Peak phase error after a charge strike on a phase-locked-loop filter

1. The loop and the strike

A particle strike leaves a charge Q on the integrating capacitor C of a phase-locked loop. The capacitor voltage steps, the oscillator runs off frequency, and a phase error builds up until the feedback turns it round. For a critically damped second-order type-II loop whose phase comparisons are frequent on the time scale 1/ωₙ, the peak error θₚ and the time tₚ at which it occurs are

θₚ = KQ/(eCωₙ),   tₚ = 1/ωₙ.   (1)

Here K is the oscillator gain in rad/(s V), ωₙ is the natural angular frequency of the loop, and e is the base of natural logarithms. Both derivations start from five premises.

P1. The reference is noiseless and has period T. The oscillator output is divided in frequency by N and compared with the reference. The error θ is the oscillator phase minus the phase it would have in undisturbed lock, in radians at the oscillator output. Positive θ means that the oscillator leads. The detector sees θ/N.

P2. The oscillator draws no current from its control node and responds without delay. If v is the departure of the control voltage from its locked value, then, with constant K > 0,

dθ/dt = Kv.   (2)

P3. The filter is a resistor R from the control node to an inner node, followed by the capacitor C from the inner node to ground. There is no leakage and no other capacitance. If u is the departure of the capacitor voltage from its locked value and i is the current pumped into the control node, then

v = u + Ri,   C du/dt = i.   (3)

P4. Once per reference period an ideal charge pump passes a current of magnitude I for the interval between the divided oscillator edge and the reference edge, in the direction that opposes the error. If the divided edge comes first, with error θ at that instant, the reference still has a phase θ/N to cover at the rate 2π/T. The pulse then lasts θT/(2πN) and delivers the charge

q = −gTθ,   where g = I/(2πN).   (4)

The model adopts this linear law for either sign of θ, with |θ| < 2πN.

P5. Before t = 0 the loop is locked, with θ = u = 0. At t = 0 the charge Q arrives instantaneously on the inner node, without passing through R. We take Q > 0; since the model is linear, a negative Q reverses the sign of the response.

The path from pump current to phase contains two integrations, one in the capacitor and one in the oscillator, which is the meaning of type II. The state is the pair θ and u, so the loop is of second order. Critical damping means that its two characteristic roots coincide. Define the natural angular frequency ωₙ, the damping ratio ζ and a phase scale A by

ωₙ = √(Kg/C),   ζ = ωₙRC/2,   A = KQ/(Cωₙ).   (5)

These definitions give

Kg/C = ωₙ²,   KgR = 2ζωₙ,   KQ/C = Aωₙ.   (6)

Predict before reading on: if the pump were switched off at the strike, how large would the error be at t = 1/ωₙ?

With i = 0 the capacitor would hold the voltage Q/C, and by (2) the error would grow as KQt/C. At t = 1/ωₙ it would equal A. Result (1) therefore says that the feedback cuts the error at this time to A/e, and that the error grows no further.

2. Route 1: averaged current and Laplace transform

Step 1. Smooth the pump current.

Replace each pulse by its charge spread evenly over the period, and let this current follow the error continuously. By (4) it is i = q/T = −gθ. Equations (2) and (3) become, for t > 0,

dθ/dt = K(u − Rgθ),   C du/dt = −gθ.   (7)

Predict: which of u, θ and dθ/dt jump at the strike?

The capacitor voltage jumps by Q/C. The phase is the integral of a bounded frequency shift, so it does not jump. With θ still zero there is no pump current and no voltage across R, so dθ/dt jumps to KQ/C. The starting values are

θ(0⁺) = 0,   u(0⁺) = Q/C.   (8)

Step 2. Turn the differential equations into algebra.

Define the Laplace transform Θ(s) = ∫ θ(t) e^(−st) dt, taken from 0 to ∞, and define U(s) from u(t) in the same way. Solutions of linear equations with constant coefficients grow at most exponentially, so both transforms exist when the real part of s is large enough. The transform of a derivative is s times the transform of the function, minus the starting value. Equations (7) and (8) give

sΘ = K(U − RgΘ),   sCU − Q = −gΘ.   (9)

The second of these gives U = (Q − gΘ)/(sC). Insert this in the first, multiply by s and collect the terms in Θ:

(s² + KgRs + Kg/C)Θ = KQ/C.

With (6) this is

Θ(s) = Aωₙ/(s² + 2ζωₙs + ωₙ²).   (10)

Step 3. Impose critical damping.

Predict: which resistance makes the two poles of (10) coincide?

The poles lie at s = ωₙ(−ζ ± √(ζ² − 1)). For positive R they coincide when ζ = 1, that is, when R = 2/(ωₙC). The denominator is then a square, and Θ(s) = Aωₙ/(s + ωₙ)².

Step 4. Return to the time domain.

Predict: a simple pole 1/(s + ωₙ) is the transform of e^(−ωₙt). Which function has the double pole as its transform?

Start from ∫ e^(−ωₙt) e^(−st) dt = 1/(s + ωₙ) and differentiate both sides with respect to s. The left side gains a factor −t and the right side becomes −1/(s + ωₙ)². The double pole is therefore the transform of t e^(−ωₙt). By Lerch's theorem, two continuous functions of exponential order with the same transform are equal. Writing x = ωₙt, we have

θ(t) = (KQ/C) t e^(−ωₙt) = A x e^(−x).   (11)

This is the ramp of the unpumped loop multiplied by a decaying exponential. It is positive for all t > 0, so the error returns to zero without changing sign.

Step 5. Find the maximum.

Differentiating (11) gives

dθ/dt = Aωₙ(1 − x) e^(−x).   (12)

The slope is positive for x < 1 and negative for x > 1. The global maximum is at x = 1, and so

tₚ = 1/ωₙ,   θₚ = A/e = KQ/(eCωₙ),

which is (1).

Step 6. Follow the deposited charge.

Predict: at the peak the oscillator is momentarily back on frequency. Has the pump removed all of Q by then?

It has not. The first of equations (7) gives u = (dθ/dt)/K + Rgθ. Insert (11) and (12), and use Rg = 2ωₙ/K:

u = (Q/C)[(1 − x) + 2x] e^(−x) = (Q/C)(1 + x) e^(−x).   (13)

At x = 1 the capacitor still holds the fraction 2/e = 0.736 of the deposited charge. The voltage across the resistor is then Ri = −2Q/(eC), which cancels u and makes v vanish. The rest of the charge leaves during the decay. Since the integral of x e^(−x) from 0 to ∞ is 1, the total charge removed is g∫θ dt = gA/ωₙ, and by (6) this equals Q.

3. Route 2: counting charge packets, one comparison at a time

This route returns to P1–P5 and definitions (5). It uses neither the averaged current nor a transform.

Step 1. Account for one reference period.

Treat each pump pulse as an instantaneous packet delivered at a comparison time t = kT, with k = 0, 1, 2, … Let θₖ and uₖ be the values just before packet k, whose charge is qₖ = −gTθₖ by (4). Let the strike fall just before comparison 0, so that θ₀ = 0 and u₀ = Q/C.

Predict: the packet passes through R in a vanishingly short time. Does the resistor leave any mark on the phase?

It does. By (2) and (3) the resistor contributes KR∫i dt = KRqₖ to the phase, whatever the shape or length of the pulse. The capacitor voltage stays bounded, so it contributes nothing during a pulse of vanishing length. The packet does change that voltage by qₖ/C, and for the following period the oscillator runs with the constant frequency shift Kuₖ₊₁. Adding these contributions gives

uₖ₊₁ = uₖ + qₖ/C,
θₖ₊₁ = θₖ + KRqₖ + KTuₖ₊₁.   (14)

Step 2. Remove the units.

Let h = ωₙT be the reference period in units of 1/ωₙ, and assume 0 < h < 1. Let yₖ = KTuₖ be the phase that the voltage uₖ would add in one period. By (6), KgT²/C = h² and KRgT = 2ζh. Equations (14) become

yₖ₊₁ = yₖ − h²θₖ,
θₖ₊₁ = (1 − 2ζh)θₖ + yₖ₊₁.   (15)

The starting values are θ₀ = 0 and y₀ = KTQ/C = Ah. Packet 0 is empty, so y₁ = Ah and θ₁ = Ah.

To eliminate y, write the second line of (15) for two successive periods and subtract the earlier from the later. The difference yₖ₊₂ − yₖ₊₁ equals −h²θₖ₊₁, and so

θₖ₊₂ − θₖ₊₁ = (1 − 2ζh)(θₖ₊₁ − θₖ) − h²θₖ₊₁.

Collecting terms gives

θₖ₊₂ − (2 − 2ζh − h²)θₖ₊₁ + (1 − 2ζh)θₖ = 0.   (16)

Step 3. Impose critical damping.

A geometric sequence θₖ = zᵏ solves (16) when

z² − (2 − 2ζh − h²)z + (1 − 2ζh) = 0.   (17)

Predict: do the two roots of (17) coincide at ζ = 1?

Put z = 1 − d. Equation (17) becomes d² − (2ζh + h²)d + h² = 0. For positive ζ its discriminant vanishes when 2ζh + h² = 2h, and the double root is then d = h. Calling the corresponding value of z by the name r, we have

ζ = 1 − h/2,   r = 1 − h.   (18)

The packet model is thus critically damped at R = (2 − h)/(ωₙC), which tends to 2/(ωₙC) as h tends to zero.

Step 4. Solve the recurrence.

With (18) the coefficients in (16) are 2 − 2ζh − h² = 2r and 1 − 2ζh = r². The recurrence reads θₖ₊₂ − 2rθₖ₊₁ + r²θₖ = 0.

Predict: if the decay is factored out by writing θₖ = rᵏbₖ, what kind of sequence is bₖ?

Substitution and division by r^(k+2) leave bₖ₊₂ − 2bₖ₊₁ + bₖ = 0. Successive differences are equal, so bₖ is an arithmetic progression. Its first terms are b₀ = 0 and b₁ = Ah/r, which gives bₖ = kAh/r and

θₖ = A h k (1 − h)^(k−1).   (19)

Step 5. Find the largest term.

For k ≥ 1 the ratio of neighbouring terms is

θₖ₊₁/θₖ = (k + 1)(1 − h)/k.   (20)

This is at least 1 when (k + 1)h ≤ 1 and is less than 1 otherwise. The sequence therefore reaches its largest value at k = m, where m is the greatest whole number not exceeding 1/h:

θₘ = A m h (1 − h)^(m−1),   with 1 − h < mh ≤ 1.   (21)

Predict: can the error climb above θₘ between two comparisons?

It cannot. Just after packet k the error is θₖ + KRqₖ = r²θₖ, which lies between zero and θₖ. From there it moves along a straight line to θₖ₊₁. Neither end of this line exceeds θₘ, so θₘ is the peak of the whole waveform.

Step 6. Let the comparisons become frequent.

Let T tend to zero with K, g, C and Q fixed, so that A and ωₙ stay fixed while h tends to zero.

Predict: the factor 1 − h in (21) tends to 1. Does its power (1 − h)^(m−1) tend to 1 as well?

It does not, because the exponent grows like 1/h. The logarithm of the power can be written as the product of (mh − h) and ln(1 − h)/h. The first factor tends to 1 by (21), and the second tends to −1. The power therefore tends to 1/e. Since mh tends to 1,

θₘ → A/e = KQ/(eCωₙ),   mT = mh/ωₙ → 1/ωₙ,

which is (1) again.

The charge balance also holds at finite h. Differentiating the geometric series gives Σ k r^(k−1) = 1/(1 − r)² = 1/h², with the sum over k ≥ 1. By (19) the packets remove the total charge gTΣθₖ = gTA/h = gA/ωₙ = Q.

Step 7. Measure the distance from the limit.

Take 1/h to be a whole number m ≥ 2. By (20) the terms θₘ₋₁ and θₘ are then equal, and (21) gives θₘ = A(1 − h)^(1/h−1). Expand ln(1 − h) as −h − h²/2 − h³/3 − … and multiply by 1/h − 1. The constant term is −1, and the coefficient of hʲ for j ≥ 1 is 1/j − 1/(j + 1) = 1/[j(j + 1)]. Hence

θₘ = (A/e) exp(S),   S = h/2 + h²/6 + h³/12 + …   (22)

Every coefficient is positive and none exceeds 1/2, so comparison with a geometric series gives h/2 < S < h/[2(1 − h)]. The peak of the packet model lies above (1), by the fraction h/2 to first order in h. The ratio of the two peaks takes these values:

h = 1/2: ratio 1.3591
h = 1/4: ratio 1.1468
h = 1/10: ratio 1.0531
h = 1/50: ratio 1.0101

4. A slow reference-cleaning loop

Consider a model loop with a filter capacitor of 10 nF. Its other parameters are assumed: a reference frequency of 1 MHz, a division ratio N = 100, a tuning slope K/(2π) of 10 kHz/V, a pump current of 0.1 mA and a strike charge of 1 pC. The results below belong to this model.

The oscillator runs at 100 MHz, and its gain in the units of (1) is K = 6.28 × 10⁴ rad/(s V). Definitions (5) give ωₙ = 1000 rad/s, or ωₙ/(2π) = 159 Hz. Critical damping in Route 1 requires R = 200.0 kΩ.

The strike raises the capacitor voltage by 0.100 mV and the oscillator frequency by 1 Hz. The phase scale is A = 0.00628 rad, so (1) gives

θₚ = 0.00231 rad at tₚ = 1 ms.

This lies within the range |θ| < 2πN required by P4. Dividing by the oscillator's angular frequency 2πN/T converts it to an edge displacement of 3.68 ps. By (11) the error has fallen from its peak by a factor of 100 when x e^(1−x) = 1/100 with x > 1, which happens at t = 7.64 ms.

For Route 2 the same loop has h = 0.00100, and critical damping requires R = 199.9 kΩ. The peak from (21) is 0.0023126 rad, against 0.0023115 rad from (1), an excess of 0.0500 percent.

Predict: does doubling C halve the peak error?

That depends on what is held fixed. With K, N and ωₙ fixed, (5) requires twice the pump current, and ζ = 1 requires half the resistance. The peak is then halved and its time is unchanged. With K, N and the pump current fixed instead, ωₙ changes, and eliminating it from (1) gives

θₚ = (Q/e)√(K/(gC)).   (23)

Doubling C and readjusting R for critical damping then divides the peak by √2 and multiplies tₚ by √2.

5. What each route assumes

What Route 1 assumes.

Beyond P1–P5, Route 1 assumes that the pulse train may be replaced by the continuous current −gθ. It makes this replacement before solving anything, so T is absent from (7), and the route supplies no estimate of the effect of a finite comparison period. Its condition for critical damping is ζ = 1. Its mathematical tools are the Laplace transform, which needs the linearity and constant coefficients of (7) to produce (9), and the uniqueness of the inverse transform.

What Route 2 assumes.

Route 2 keeps T and assumes instead that each pulse may be replaced by an instantaneous packet at the comparison time. By P4 a real pulse of the model pump would occupy the fraction |θ|/(2πN) of a period, which is 3.68 × 10⁻⁶ at the peak in the example; the route treats this fraction as zero. It also assumes 0 < h < 1 and the damping condition (18). It reaches (1) as a limit, and the correction (22) is a property of this packet model with 1/h a whole number.

The reference period h = ωₙT is varied in the figure, with A and ωₙ fixed and R readjusted to satisfy (18), and the peak error is plotted in units of A/e. The peak from (21) meets the smooth curve exp(S) of (22) wherever 1/h is a whole number, and it arches above that curve in between. As h tends to zero, both follow the line 1 + h/2 down to the value given by Route 1, which does not depend on T.

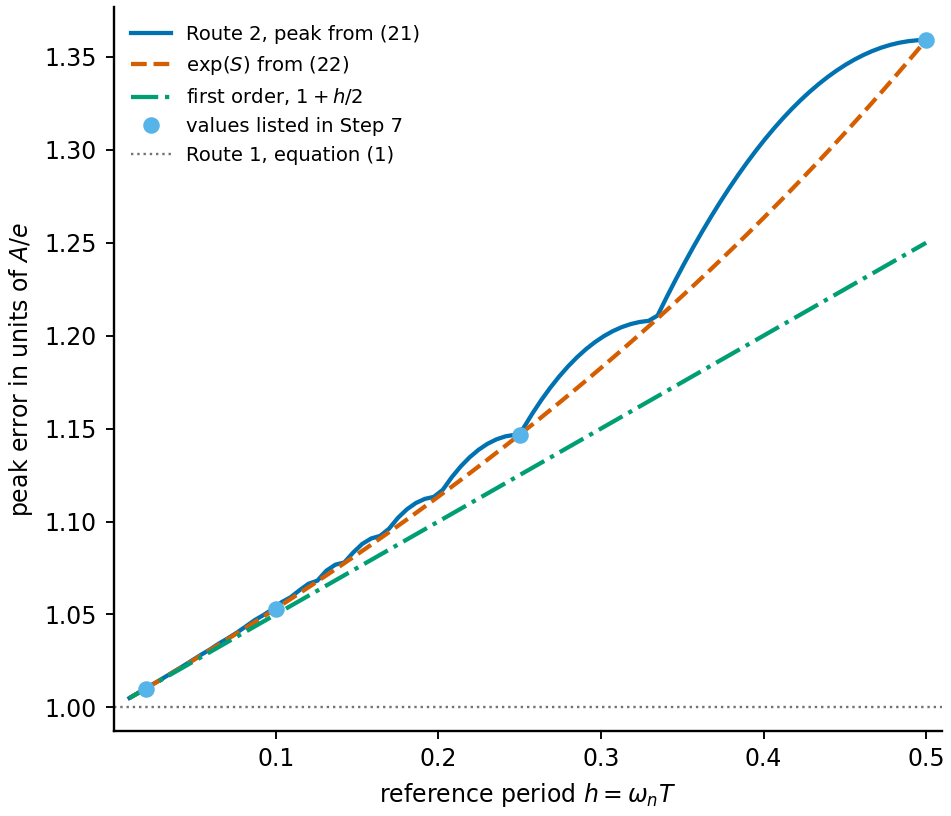

Predict: Route 2 placed the strike just before a comparison. Does a strike between comparisons give a different peak?

Let the strike fall a time fT before comparison 1, with 0 < f ≤ 1. The state just before that comparison is θ₁ = fAh and y₁ = Ah. This is f times the state left by a strike at comparison 0, plus 1 − f times the state left by a strike at comparison 1. By the linearity of (15), the later samples are fθₖ + (1 − f)θₖ₋₁, with θₖ from (19). This weighted mean cannot exceed θₘ. When 1/h is a whole number it equals θₘ at k = m, because θₘ₋₁ = θₘ. In that case the height of the peak is independent of f, and its delay after the strike is within one period of 1/ωₙ.

Predict: keep ζ = 1 and lengthen the reference period. Do the two routes still agree that the error dies away?

In Route 1 the double pole stays at −ωₙ whatever T is, so the error decays. In Route 2 the left side of (17) at z = −1 equals 4 − 4h − h², which is negative for h > 2√2 − 2 = 0.828. The same polynomial is positive for large negative z, so it then has a root below −1. Because θ₀ = 0 and θ₁ ≠ 0, the response contains both roots, and it grows with alternating sign. The averaging of Route 1 is therefore a separate premise, which P1–P5 do not imply.

What both routes assume.

Both use the linear oscillator, the ideal pump and the two-element filter of P1–P4, and both require coincident roots. The factor 1/e depends on that last condition. With R = 0, for instance, (10) becomes Aωₙ/(s² + ωₙ²), the transform of A sin x, and the peak is A.

Both also use the two parts of P5: the charge arrives at once, and it arrives on the inner node. The equations of Route 1 show what each part contributes.

Predict: if the same charge arrives over a time τ, can the peak be higher than (1)?

Let the collection current be non-negative, confined to 0 ≤ t ≤ τ and of total charge Q, with ωₙτ ≤ 2. By linearity the error is a weighted mean of delayed copies of (11), so it cannot exceed A/e. For a lower bound, consider the time t = 1/ωₙ + τ/2, when every copy has its x within ωₙτ/2 of 1. The function x e^(−x) has zero slope at x = 1, and its second derivative (x − 2)e^(−x) is at least −2 for x ≥ 0. Taylor's theorem then gives x e^(−x) ≥ 1/e − (x − 1)². It follows that

(A/e)[1 − e(ωₙτ)²/4] ≤ peak error ≤ A/e.   (24)

For an assumed collection time of 1 ns in the example, the peak falls short of (1) by a fraction of at most 6.8 × 10⁻¹³.

Predict: if the charge lands on the control node, on the other side of R, is the peak still given by (1)?

It is not. The pump is a current source and the oscillator draws no current, so all of Q must pass through R to reach the capacitor. On its way it steps the phase by KRQ, which is twice A at ζ = 1. The starting values become θ(0⁺) = KRQ and u(0⁺) = Q/C, and the left side of the first equation in (9) becomes sΘ − KRQ. Solving as before gives

Θ(s) = (KRQs + Aωₙ)/(s + ωₙ)² = A[2/(s + ωₙ) − ωₙ/(s + ωₙ)²],

and therefore

θ(t) = A(2 − x) e^(−x).   (25)

This error starts at twice A, crosses zero at x = 2 and reaches a minimum of −A/e³ at x = 3. Its magnitude is largest immediately after the strike, when it is 2e times the peak in (1). In the example, the same charge thus gives a peak of 0.0126 rad when it lands on the control node and 0.00231 rad when it lands directly on the capacitor.